# Size-selective blocking by a mobile inhibitor layer

A mobile inhibitor layer blocks a precursor by leaving it no gap wide enough to land in. The problems below derive the chance of finding such a gap from scaled-particle theory, then apply it to dimeric trimethylaluminium.

## Model and conventions

- Inhibitors are hard discs of radius $R$ on a flat surface. They may not overlap and have no other interaction with each other. Their number per area is $\rho$, and their area fraction is $y=\pi R^2\rho$.
- The layer is a uniform fluid in equilibrium at temperature $T$.
- The precursor is a hard disc of radius $sR$. It arrives with its centre at a random point, and does not push inhibitors aside. The layer re-equilibrates between arrivals.
- $P(s)$ is the probability that the arriving disc overlaps no inhibitor. We write $w(s)=-\ln P(s)$, so that $k_BT\,w$ is the reversible work of opening the required gap.

The precursor overlaps an inhibitor when their centres are closer than $R+sR$. Hence $P(s)$ is the probability that a circle of radius $r=(1+s)R$, the *exclusion circle*, contains no inhibitor centre. This second definition also makes sense for $-1\le s\le 0$, where $r\le R$. That range is where the derivation starts.

## Problem 1: Cavities that hold at most one centre

**Find $P(s)$ for $-1\le s\le 0$, and from it the value and slope of $w$ at $s=0$.**

**Solution.** Two inhibitor centres are at least $2R$ apart. A circle of radius $r\le R$ has a diameter of at most $2R$, so it contains at most one centre, apart from exact coincidences of zero probability. The number $N$ of centres inside is then 0 or 1, and the probability of $N=1$ equals the mean of $N$:

$$\langle N\rangle=\rho\,\pi r^2=y(1+s)^2 .$$

Therefore

$$P(s)=1-y(1+s)^2,\qquad -1\le s\le 0 .$$

At $s=0$ the precursor is a point, and $P(0)=1-y$ is the bare-area fraction. Differentiating $w=-\ln P$ gives

$$w'(s)=\frac{2y(1+s)}{1-y(1+s)^2},$$

so that

$$w(0)=-\ln(1-y),\qquad w'(0)=\frac{2y}{1-y}.$$

## Problem 2: The slope survives the step to a real disc

**For $s>0$ the exclusion circle can hold two centres. Show that $w'$ nevertheless has the same value on both sides of $s=0$.** Take the density of pairs of centres to be bounded by $g\rho^2$ with a finite constant $g$.

**Solution.** For every whole number $N\ge 0$, the quantity that equals 1 when $N=0$ and 0 otherwise lies between $1-N$ and $1-N+\tfrac12N(N-1)$. Averaging over the layer gives

$$0\;\le\;P(s)-\left[1-y(1+s)^2\right]\;\le\;\left\langle \tfrac12N(N-1)\right\rangle .$$

The right-hand side is the mean number of pairs inside the exclusion circle. Let $0<s<1$, and let two centres lie in this circle. Each is at most $R(1+s)$ from the middle of the circle, and they are at least $2R$ apart. By the triangle inequality each is then at least

$$2R-R(1+s)=R(1-s)$$

from the middle. Both centres therefore lie in a ring of area

$$\pi R^2\left[(1+s)^2-(1-s)^2\right]=4\pi R^2 s .$$

The mean number of pairs is bounded by

$$\tfrac12\,g\rho^2\,(4\pi R^2s)^2=8g\,y^2s^2 .$$

The correction to the formula of Problem 1 is thus at most of order $s^2$. It changes neither the value nor the slope at $s=0$, and both results of Problem 1 can be used as starting data for $s>0$.

## Problem 3: From a point to a large disc

**Find how $w(s)$ grows for very large $s$. Then construct the quadratic polynomial in $s$ that has this growth and the correct value and slope at $s=0$.**

**Solution.** Let $p$ be the two-dimensional pressure of the inhibitor layer, a force per length. Opening a macroscopic cavity of radius $r$ costs the work $p\,\pi r^2$, plus an edge contribution that grows in proportion to $r$. With $r=(1+s)R$, the leading term gives

$$\lim_{s\to\infty}\frac{w(s)}{s^2}=\frac{\pi R^2p}{k_BT}\equiv q .$$

The dimensionless pressure $q$ depends on $y$, and is still unknown.

Scaled-particle theory now makes its one closure assumption: for all $s\ge 0$, $w$ is a quadratic polynomial in $s$. Its three coefficients are fixed by $w(0)$, $w'(0)$ and the large-$s$ limit:

$$w(s)=-\ln(1-y)+\frac{2y}{1-y}\,s+q\,s^2 .$$

The three terms have separate origins. The constant is the cost of placing a point. The linear term continues the slope found for small cavities. The quadratic term is work against the pressure of the layer.

## Problem 4: The pressure of the inhibitor layer

**Determine $q(y)$ by letting the inserted disc be another inhibitor. Check the result against the second virial coefficient.**

**Solution.** For $s=1$ the inserted disc is identical to those in the layer. By Widom's insertion theorem, $w(1)$ is then the excess chemical potential of an inhibitor divided by $k_BT$. The full chemical potential is

$$\frac{\mu}{k_BT}=C(T)+\ln y-\ln(1-y)+\frac{2y}{1-y}+q ,$$

where $C(T)$ does not depend on $y$. At constant temperature the Gibbs–Duhem relation reads $dp=\rho\,d\mu$. Multiplying it by $\pi R^2/k_BT$ gives

$$\frac{dq}{dy}=y\,\frac{d}{dy}\!\left(\frac{\mu}{k_BT}\right)
=1+\frac{y}{1-y}+\frac{2y}{(1-y)^2}+y\,\frac{dq}{dy}.$$

The first two terms on the right add up to $1/(1-y)$. Collecting the derivatives on the left,

$$(1-y)\frac{dq}{dy}=\frac{1}{1-y}+\frac{2y}{(1-y)^2}=\frac{1+y}{(1-y)^2},$$

and hence

$$\frac{dq}{dy}=\frac{1+y}{(1-y)^3}.$$

An empty surface has no pressure, so $q(0)=0$. Integration gives

$$q=\frac{y}{(1-y)^2},\qquad\text{or}\qquad \frac{p}{\rho k_BT}=\frac{1}{(1-y)^2}.$$

**Check.** At low density $p/k_BT=\rho+B_2\rho^2+\dots$ For hard discs, each pair excludes centre distances below $2R$, so

$$B_2=\frac12\int_0^{2R}2\pi r\,dr=2\pi R^2 .$$

In terms of $y$ this means $q=y+2y^2+\dots$, which is also the expansion of $y/(1-y)^2$ to second order.

## Problem 5: The blocking law

**Assemble $P(s)$ for $s\ge0$. Check it at low coverage, and compare its dependence on precursor size with that of the bare-area factor $1-y$.**

**Solution.** Inserting $q$ into $w(s)$ and using $P=e^{-w}$ gives

$$\boxed{P(s)=(1-y)\exp\!\left[-\frac{2sy}{1-y}-\frac{s^2y}{(1-y)^2}\right]}$$

**Low coverage.** To first order in $y$,

$$P=1-y-2sy-s^2y+\dots=1-(1+s)^2y+\dots$$

This is 1 minus the mean number of centres in the exclusion circle. The bounds of Problem 2 require the same result, because the mean number of pairs is of order $y^2$.

**What the exponential means.** A disc that fits has its centre on bare surface, which happens with probability $1-y$. The exponential is therefore a conditional probability: given that the centre lands on bare surface, it is the chance that the rest of the disc fits too.

**Size dependence.** The factor $1-y$ does not contain $s$. All size selectivity comes from the exponential:

$$-\frac{\partial\ln P}{\partial s}=\frac{2y}{1-y}+\frac{2sy}{(1-y)^2}>0 .$$

This rate itself increases with $s$, so each further increment of radius lowers $P$ by a larger factor than the one before. For two precursors with $s_2>s_1$,

$$\frac{P(s_2)}{P(s_1)}=\exp\!\left[-\frac{2(s_2-s_1)y}{1-y}-\frac{(s_2^2-s_1^2)y}{(1-y)^2}\right].$$

The pressure term in the exponent exceeds the linear term when $s>2(1-y)$. A crowded layer reaches this condition at a smaller precursor size than a dilute one.

## Problem 6: Dimeric trimethylaluminium meets the layer

**The dimer $\mathrm{Al_2(CH_3)_6}$ is modelled as a disc with $s=$ 1.3. The layer has an assumed area fraction $y=$ 0.4. Find the chance that an arriving dimer fits, and compare it with that of the monomer $\mathrm{Al(CH_3)_3}$, modelled with an assumed $s=$ 0.9.**

**Solution.** For the dimer the two terms in the exponent are

- linear term: $2sy/(1-y)=$ 1.73
- pressure term: $s^2y/(1-y)^2=$ 1.88

The pressure term is the larger one, in line with $s>2(1-y)$. Multiplying the exponential by $1-y=$ 0.600 gives

$$P_{\mathrm{dimer}}=(1-y)\,e^{-(\text{linear}+\text{pressure})},$$

which is 0.0162. The same formula gives 0.0735 for the monomer. The monomer is thus 4.53 times as likely to fit as the dimer, although both see the same bare area.

Using the bare area alone would overestimate the dimer's chance by a factor of 37.0. The table repeats the calculation for two other area fractions.

| Area fraction $y$ | Bare area $1-y$ | $P$, monomer | $P$, dimer |
|---|---|---|---|
| 0.2 | 0.800 | 0.396 | 0.246 |
| 0.4 | 0.600 | 0.0735 | 0.0162 |
| 0.5 | 0.500 | 0.0164 | 0.00126 |

These values belong to the disc model with its assumed sizes and area fractions. Temperature does not appear in them separately: for hard discs, $P$ is fixed by $s$ and $y$.

## Problem 7: A vapour of monomers and dimers

**Let a fraction $x$ of the arriving molecules be dimers, with an assumed $x=$ 0.5. Every molecule that fits binds, and no molecule changes form on arrival. What share of the binding molecules are dimers, and what fraction of the arriving aluminium gets through at $y=$ 0.4?**

**Solution.** Per arriving molecule, $xP_{\mathrm{dimer}}$ dimers and $(1-x)P_{\mathrm{monomer}}$ monomers bind. The dimer share among the binding molecules is

$$x_{\mathrm{bound}}=\frac{xP_{\mathrm{dimer}}}{xP_{\mathrm{dimer}}+(1-x)P_{\mathrm{monomer}}},$$

which is 0.181, compared with 0.5 in the arriving vapour. The layer acts as a size filter.

A dimer carries two aluminium atoms and a monomer one. The arriving aluminium per molecule is therefore $2x+(1-x)=1+x$, and the fraction that binds is

$$f_{\mathrm{Al}}=\frac{2xP_{\mathrm{dimer}}+(1-x)P_{\mathrm{monomer}}}{1+x}.$$

Its value is 0.0353. With monomers alone it would be $P_{\mathrm{monomer}}=$ 0.0735. In this model, dimerisation reduces the initial aluminium uptake per arriving atom, even though each bound dimer brings two atoms.

## Problem 8: The coverage needed to stop the dimer

**Which area fraction $y^*$ reduces the dimer's chance of fitting to a target of $P^*=$ 0.01? Compare it with the monomer's requirement and with the bare-area estimate.**

**Solution.** At fixed $s>0$, the factor $1-y$ falls with $y$, and both terms in the exponent grow in magnitude. So $P$ decreases steadily from 1 at $y=0$ towards 0 as $y\to1$, and the equation

$$\ln(1-y^*)-\frac{2sy^*}{1-y^*}-\frac{s^2y^*}{(1-y^*)^2}=\ln P^*$$

has exactly one solution. Solving it numerically gives

- dimer, $s=$ 1.3: $y^*=$ 0.423
- monomer, $s=$ 0.9: $y^*=$ 0.524

The smaller molecule needs the denser layer. Between these two area fractions the dimer meets the target while the monomer does not.

The dimer's curve drops below the target first and the monomer's only in a denser layer, while the bare area stays far above the target over the whole range shown. The curves give the probability $P$ of fitting against the area fraction $y$, on a logarithmic vertical scale, with $s=$ 1.3 for the dimer and $s=$ 0.9 for the monomer.

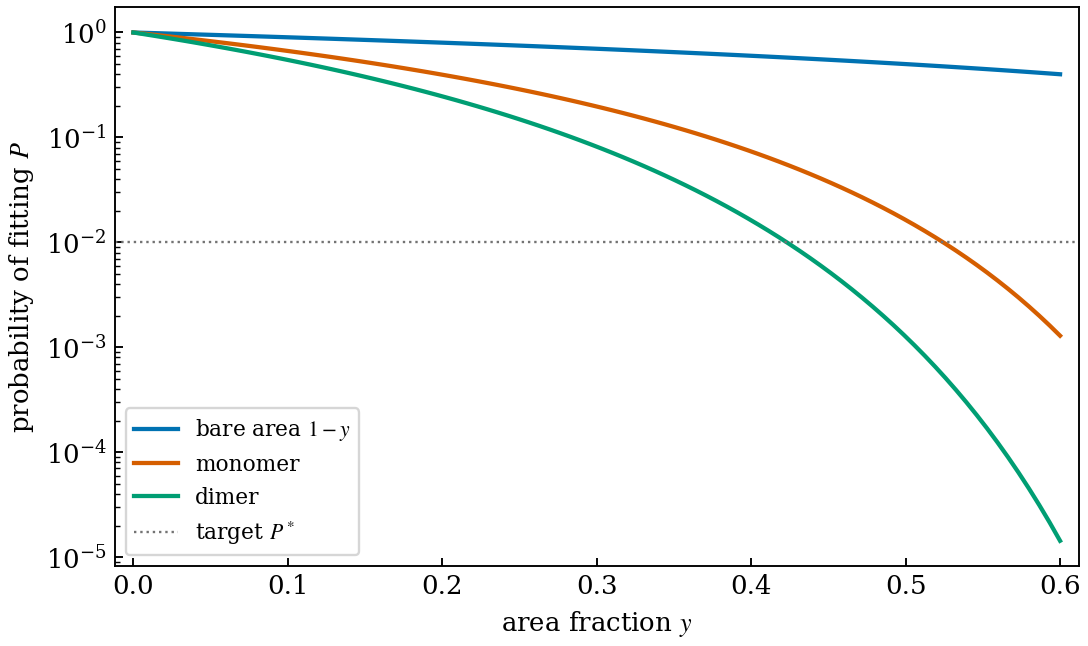

The bare-area estimate $1-y=P^*$ would instead demand $y=$ 0.990. This exceeds the densest packing of equal discs, $\pi/\sqrt{12}=$ 0.907, so no layer of such discs could provide it. The mobile layer meets the target at a lower coverage because the dimer needs a connected gap of its own size, and bare surface divided into smaller gaps does not admit it.